# Response of an oxide–oxide bond energy to adsorbed water vapour

## The question

Two bonded, oxide-covered wafers are pried apart slowly in room air at a temperature $T$ of 300 K and a water partial pressure $p$ of 10 mbar. I want the sign and size of the change in the reversible separation energy $W$, the work per unit bonded area, when I alter one thing at a time: the water pressure, the density of adsorption sites, their binding strength, the temperature, the dry bond energy, or the water content of the closed interface. For each change I first predict by reasoning and then calculate.

A prime marks a new value, and $\delta$ means new value minus baseline value. A positive $\delta W$ is thus a bond that takes more work to open. Boltzmann's constant is $k$.

## Premises

1. Opening a unit area of bond creates two identical faces, each with $N$ adsorption sites per area.
2. A site is empty or holds one undissociated water molecule. The sites are alike and independent, and adsorption is reversible.
3. The gas is ideal, the other components of air do not adsorb, and no liquid condenses in the crack.
4. The opening is isothermal and slow enough that the faces stay in equilibrium with the gas up to the crack tip.
5. The closed interface holds no water.

I work with a model oxide. Its assumed parameters are a dry separation energy $W(0)$ of 200 mJ/m², a site density $N$ of 4 nm⁻², and a half-coverage pressure $p_0$ of 1 mbar at the baseline temperature. I take $W(0)$ and $N$ to be independent of temperature. All numerical results below belong to this model.

## The relation I reason from

Let $z$ be the partition function of one bound molecule and $\mu$ the chemical potential of the vapour, with a common zero of energy. One site has the grand partition function $1+z\,e^{\mu/kT}$. For an ideal gas $\mu=\mu^\circ(T)+kT\ln(p/p^\circ)$, where $p^\circ$ is a reference pressure. The second term is therefore proportional to $p$, and I write

$$z\,e^{\mu/kT}=\frac{p}{p_0}\equiv x,\qquad p_0=\frac{p^\circ e^{-\mu^\circ/kT}}{z}.$$

The occupied fraction of the sites is the Langmuir coverage $\theta=x/(1+x)$. The partition functions of independent sites multiply, so adsorption adds $-NkT\ln(1+x)$ to the grand potential per area of each face.

Reversible work at fixed $T$ and $\mu$ equals the change in grand potential. Opening makes two faces, and by premise 5 the vapour does not alter the closed state. Hence

$$W=W(0)-\Delta,\qquad \Delta=2NkT\ln\left(1+\frac{p}{p_0}\right)=s\ln(1+x), \tag{1}$$

with the energy scale $s=2NkT$. Differentiating with respect to $\mu$ gives the Gibbs adsorption equation for the two faces,

$$\left(\frac{\partial W}{\partial\mu}\right)_T=-2N\theta. \tag{2}$$

This is my rule for predictions: each molecule taken up on opening lowers the work by any increment made in its chemical potential. For small changes of all the parameters, Eq. (1) gives

$$dW=dW(0)-\Delta\left(\frac{dN}{N}+\frac{dT}{T}\right)-s\theta\,d\ln x,\qquad d\ln x=\frac{dp}{p}-\frac{dp_0}{p_0}. \tag{3}$$

The direction in which a linear estimate errs follows from the curvature at fixed $s$,

$$\frac{\partial^2W}{\partial(\ln x)^2}=-s\,\theta(1-\theta)<0. \tag{4}$$

The curve of $W$ against $\ln x$ lies below its tangent. An estimate with the coverage frozen at its baseline value therefore understates a loss of $W$ and overstates a gain.

At the baseline $x$ is 10, the coverage is 0.909, and $s$ is 33.1 mJ/m². The lowering $\Delta$ is 79.5 mJ/m², or 39.7 % of the dry value, which leaves $W$ at 120.5 mJ/m².

## From energy to crack length

To turn each response into a reading, I insert a blade of thickness $d$ between two equal strips of thickness $h$ and effective modulus $E$. I treat the strips as Euler–Bernoulli beams clamped at the crack tip, a distance $a$ from the blade. Per unit width each has the bending stiffness $B=Eh^3/12$, and a deflection $d/2$ needs the force $P=3Bd/(2a^3)$. The bending moment at a distance $y$ from the blade is $Py$, so the two beams store

$$U=2\int_0^a\frac{(Py)^2}{2B}\,dy=\frac{Eh^3d^2}{16a^3}.$$

For $W>0$ the crack settles at the minimum of $U+Wa$, where

$$a=\left(\frac{3Eh^3d^2}{16W}\right)^{1/4},\qquad \frac{a'}{a}=\left(\frac{W}{W'}\right)^{1/4}. \tag{5}$$

A lower $W$ shows as a longer crack. I assume a modulus of 150 GPa, independent of temperature, strips 0.75 mm thick and a blade 0.1 mm thick. The crack is then 27.8 mm long in dry gas and 31.5 mm long at the baseline.

## Change 1: the water pressure

**Prediction.** Doubling $p$ raises $\mu$ by $kT\ln2$, so by Eq. (2) $W$ falls. With the coverage frozen, the loss is $s\theta\ln2$, or 20.9 mJ/m². Along the way the coverage climbs to $\theta'$, which is 0.952. The loss must therefore lie between that first estimate and $s\theta'\ln2$, which is 21.9 mJ/m². Halving $p$ should raise $W$, and by Eq. (4) the gain should be smaller than the loss on doubling.

**Calculation.** When $x$ is multiplied by a factor $\lambda$ at fixed $s$, Eq. (1) gives

$$\delta W=-s\ln\frac{1+\lambda x}{1+x}. \tag{6}$$

Doubling costs 21.4 mJ/m², inside the predicted bracket. Halving gains 20.1 mJ/m². Cutting the pressure to a tenth gains 56.5 mJ/m², against a frozen-coverage estimate of 69.4 mJ/m². The gap is wider for this larger step, during which the coverage drops to 0.500.

I can also ask how dry the gas must be for the lowering to shrink to a fraction $f$ of $W(0)$. Inverting Eq. (1),

$$p_f=p_0\left[e^{fW(0)/s}-1\right].$$

For $f$ equal to 1 % this is 0.0622 mbar, a factor of 161 below the baseline pressure.

By premise 3, adding dry air at fixed $p$ leaves $x$ and $W$ unchanged. Compressing the room air isothermally to twice its total pressure at fixed composition doubles $p$ and gives the loss found above.

## Change 2: more sites

I raise $N$ by a quarter and hold $p_0$ and $W(0)$ fixed.

**Prediction.** The coverage depends on $p/p_0$ and stays as it was. Each added site lowers the grand potential as much as each existing one, so $\Delta$ grows by a quarter and $W$ falls by $\Delta/4$.

I also expect a small relative change of $N$ to matter more than the same relative change of $p$. By Eq. (3) the ratio of the two sensitivities is

$$\rho=\frac{\Delta}{s\theta}=\frac{\ln(1+x)}{\theta}=\frac{-\ln(1-\theta)}{\theta}=1+\frac{\theta}{2}+\frac{\theta^2}{3}+\dots \tag{7}$$

Every term of the series is positive, so $\rho>1$ at any nonzero coverage.

**Calculation.** Equation (1) with the new site density gives a loss of 19.9 mJ/m². It coincides with the prediction because $W$ is linear in $N$. At the baseline $\rho$ is 2.64. To match the loss caused by doubling the pressure, $N$ has to rise by 27.0 %.

## Change 3: stronger or weaker binding

I lower every energy level of the bound molecule by $\varepsilon$, taking 50 meV, at fixed $N$, $T$, $p$ and $W(0)$.

**Prediction.** The product $z\,e^{\mu/kT}$ responds to this shift just as it does to a rise of $\mu$ by $\varepsilon$. Stronger binding of water therefore weakens the bond. With the coverage frozen, the loss is $2N\theta\varepsilon$, or 58.3 mJ/m². Since $\theta<1$, the loss cannot exceed $2N\varepsilon$, which is 64.1 mJ/m². The opposite shift should give a gain smaller than the frozen-coverage figure, because sites empty as the binding weakens.

**Calculation.** The shift multiplies $z$ by $\lambda=e^{\varepsilon/kT}$, here 6.92, and divides $p_0$ by the same factor. Equation (6) gives a loss of 61.4 mJ/m², between the two bounds, and the coverage rises to 0.986. For binding weaker by the same amount I replace $\lambda$ by $1/\lambda$. The coverage then falls to 0.591, and the gain is 49.8 mJ/m².

At fixed temperature the two pressures enter Eq. (1) through their ratio. A single crack length therefore cannot distinguish stronger binding from more vapour unless $p$ is known separately.

Compared with the frozen-coverage estimate, which is its tangent at the baseline pressure of 10 mbar, the full $W$ of Eq. (1) lies lower on both sides and levels off at $W(0)$ as the gas dries. The plot shows both against $p$ on a logarithmic axis, at 300 K with $N$ and $W(0)$ held at their baseline values. Binding that is stronger or weaker by 50 meV slides the curve to lower or higher pressure by a factor of 6.92 without changing its shape.

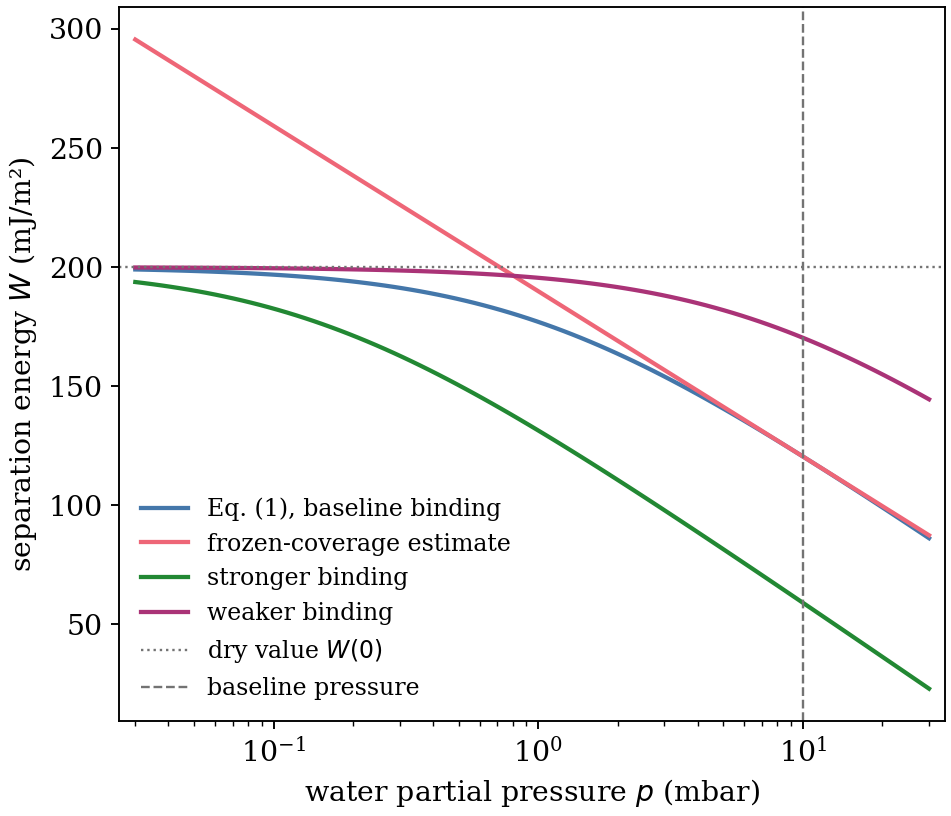

## Change 4: warming at fixed water pressure

I warm the specimen and gas by 20 K and keep the partial pressure at 10 mbar. For this I need the temperature dependence of $p_0$, and I define

$$q=kT^2\,\frac{d\ln p_0}{dT}.$$

At fixed coverage $p$ is proportional to $p_0$, so $q$ is the isosteric heat of adsorption per molecule, positive when adsorption releases heat. I assume a constant $q$ of 500 meV. Integration gives

$$p_0'=p_0\exp\left[\frac{q}{k}\left(\frac1T-\frac1{T'}\right)\right]. \tag{8}$$

**Prediction.** Two effects compete. The scale $s$ grows in proportion to $T$, which lowers $W$. The rise of $p_0$ empties sites, which raises $W$. In Eq. (3) the first contributes $-\Delta\,dT/T$ and the second $+s\theta(q/kT)\,dT/T$. Their sum is

$$\left(\frac{\partial W}{\partial T}\right)_p=2Nk\left[\frac{\theta q}{kT}-\ln(1+x)\right]=\frac{2N\theta}{T}\,(q-q_c),\qquad q_c=\rho kT. \tag{9}$$

The sign is decided by comparing $q$ with the threshold $q_c$, which is 68.2 meV at the baseline. The assumed heat is larger, so desorption wins and warming should strengthen the bond. The slope is 1.68 mJ/(m² K). Over the whole step I predict a gain of 33.5 mJ/m², made up of a gain of 38.8 mJ/m² from desorption and a loss of 5.30 mJ/m² from the growth of $s$.

**Calculation.** At 320 K, Eq. (8) puts $p_0'$ at 3.35 mbar, and the coverage falls to 0.749. With $x'=p/p_0'$, Eq. (1) gives

$$\delta W=s\ln(1+x)-s\,\frac{T'}{T}\ln(1+x'), \tag{10}$$

a gain of 30.6 mJ/m². The sign is as predicted, and the size is smaller than the linear estimate. Had I read the explicit factor $T$ in Eq. (1) with $p_0$ held constant, I would have obtained the wrong sign.

## Change 5: warming at fixed relative humidity

I make the same temperature step but now keep $p$ at a fixed fraction of the saturation pressure. For the model liquid I assume a constant latent heat $L$ of 450 meV per molecule. The Clausius–Clapeyron equation, for an ideal vapour and with the volume of the liquid dropped, then gives

$$p'=p\exp\left[\frac{L}{k}\left(\frac1T-\frac1{T'}\right)\right].$$

**Prediction.** Both $p$ and $p_0$ now rise, and their ratio obeys $d\ln x/dT=-(q-L)/kT^2$. The heat $q$ in Eq. (9) is replaced by its excess over the latent heat:

$$\left(\frac{\partial W}{\partial T}\right)_{\mathrm{RH}}=\frac{2N\theta}{T}\,(q-L-q_c). \tag{11}$$

The excess is 50 meV, which is below $q_c$. Too few sites empty to offset the growth of $s$, so I expect warming to weaken the bond this time. The slope is −0.0706 mJ/(m² K), and the predicted loss is 1.41 mJ/m².

**Calculation.** The water pressure rises to 29.7 mbar, and the coverage slips to 0.899. Equation (10) with $x'=p'/p_0'$ gives a loss of 1.44 mJ/m². This is opposite in sign to the response at fixed pressure and less than a tenth of its size.

The sign here rests on the difference of two assumed heats. If I assume instead a $q$ of 550 meV, with the same baseline $p_0$, then $q-L$ exceeds $q_c$ and Eq. (11) predicts a gain. Equation (10) confirms it, with 2.38 mJ/m².

## Change 6: a stronger dry bond

I raise $W(0)$ by 100 mJ/m² and leave the adsorption properties of the opened faces as they were.

**Prediction.** The lowering $\Delta$ does not contain $W(0)$, so the whole increase passes into $W$. The vapour then removes a smaller fraction of the dry value. The ratio of the stronger bond to the weaker should be larger in moist air than in dry gas, because the same increment is divided by $W(0)-\Delta$ instead of $W(0)$.

**Calculation.** The new $W$ is 220.5 mJ/m², and the fraction removed falls from 39.7 % to 26.5 %. The ratio of the two bond energies is 1.50 in dry gas and 1.83 in the room air. For two bonds whose faces adsorb alike, the difference of the separation energies is independent of humidity, while their ratio depends on it.

## Change 7: water in the closed interface

Finally I replace premise 5. The closed interface now has $N_i$ Langmuir sites per bonded area, in equilibrium with the same vapour. I assume an $N_i$ of 1 nm⁻² and the same $p_0$ as on the open faces.

**Prediction.** The vapour now lowers the grand potential of the closed state too, so opening gains less from it and $W$ rises. The uptake on opening in Eq. (2) becomes $(2N-N_i)\theta$. The coverage at each pressure is unchanged, so the fraction $N_i/2N$ of the lowering should be returned.

**Calculation.** The closed state acquires the term $-N_ikT\ln(1+x)$. Subtracting it from the grand potential of the open state gives

$$W=W(0)-(2N-N_i)\,kT\ln(1+x). \tag{12}$$

The gain is 9.93 mJ/m², or 12.5 % of $\Delta$, as predicted. At $N_i=2N$ the dependence on humidity vanishes, and for $N_i>2N$ the vapour strengthens the bond.

## The responses side by side

Each row starts from the baseline. The predictions are the linear estimates made above, and the change of crack length follows from Eq. (5) with the calculated $W'$, which is positive in every row.

| Change | Predicted $\delta W$ (mJ/m²) | Calculated $\delta W$ (mJ/m²) | $\delta a$ (mm) |
|---|---|---|---|
| $p$ doubled | −20.9 | −21.4 | 1.58 |
| $p$ halved | 20.9 | 20.1 | -1.19 |
| $p$ cut to a tenth | 69.4 | 56.5 | -2.89 |
| $N$ up by a quarter | −19.9 | −19.9 | 1.45 |
| Stronger binding | −58.3 | −61.4 | 6.14 |
| Weaker binding | 58.3 | 49.8 | -2.61 |
| Warmer, fixed $p$ | 33.5 | 30.6 | -1.73 |
| Warmer, fixed relative humidity | −1.41 | −1.44 | 0.09 |
| Stronger dry bond | 100 | 100 | -4.42 |
| Water in closed interface | 9.93 | 9.93 | -0.62 |

In nine of the ten rows the crack length changes while $W(0)$ stays fixed. To infer a change of the dry bond energy from two crack lengths, I must therefore either keep the lowering by the vapour the same in both readings or add it back to each.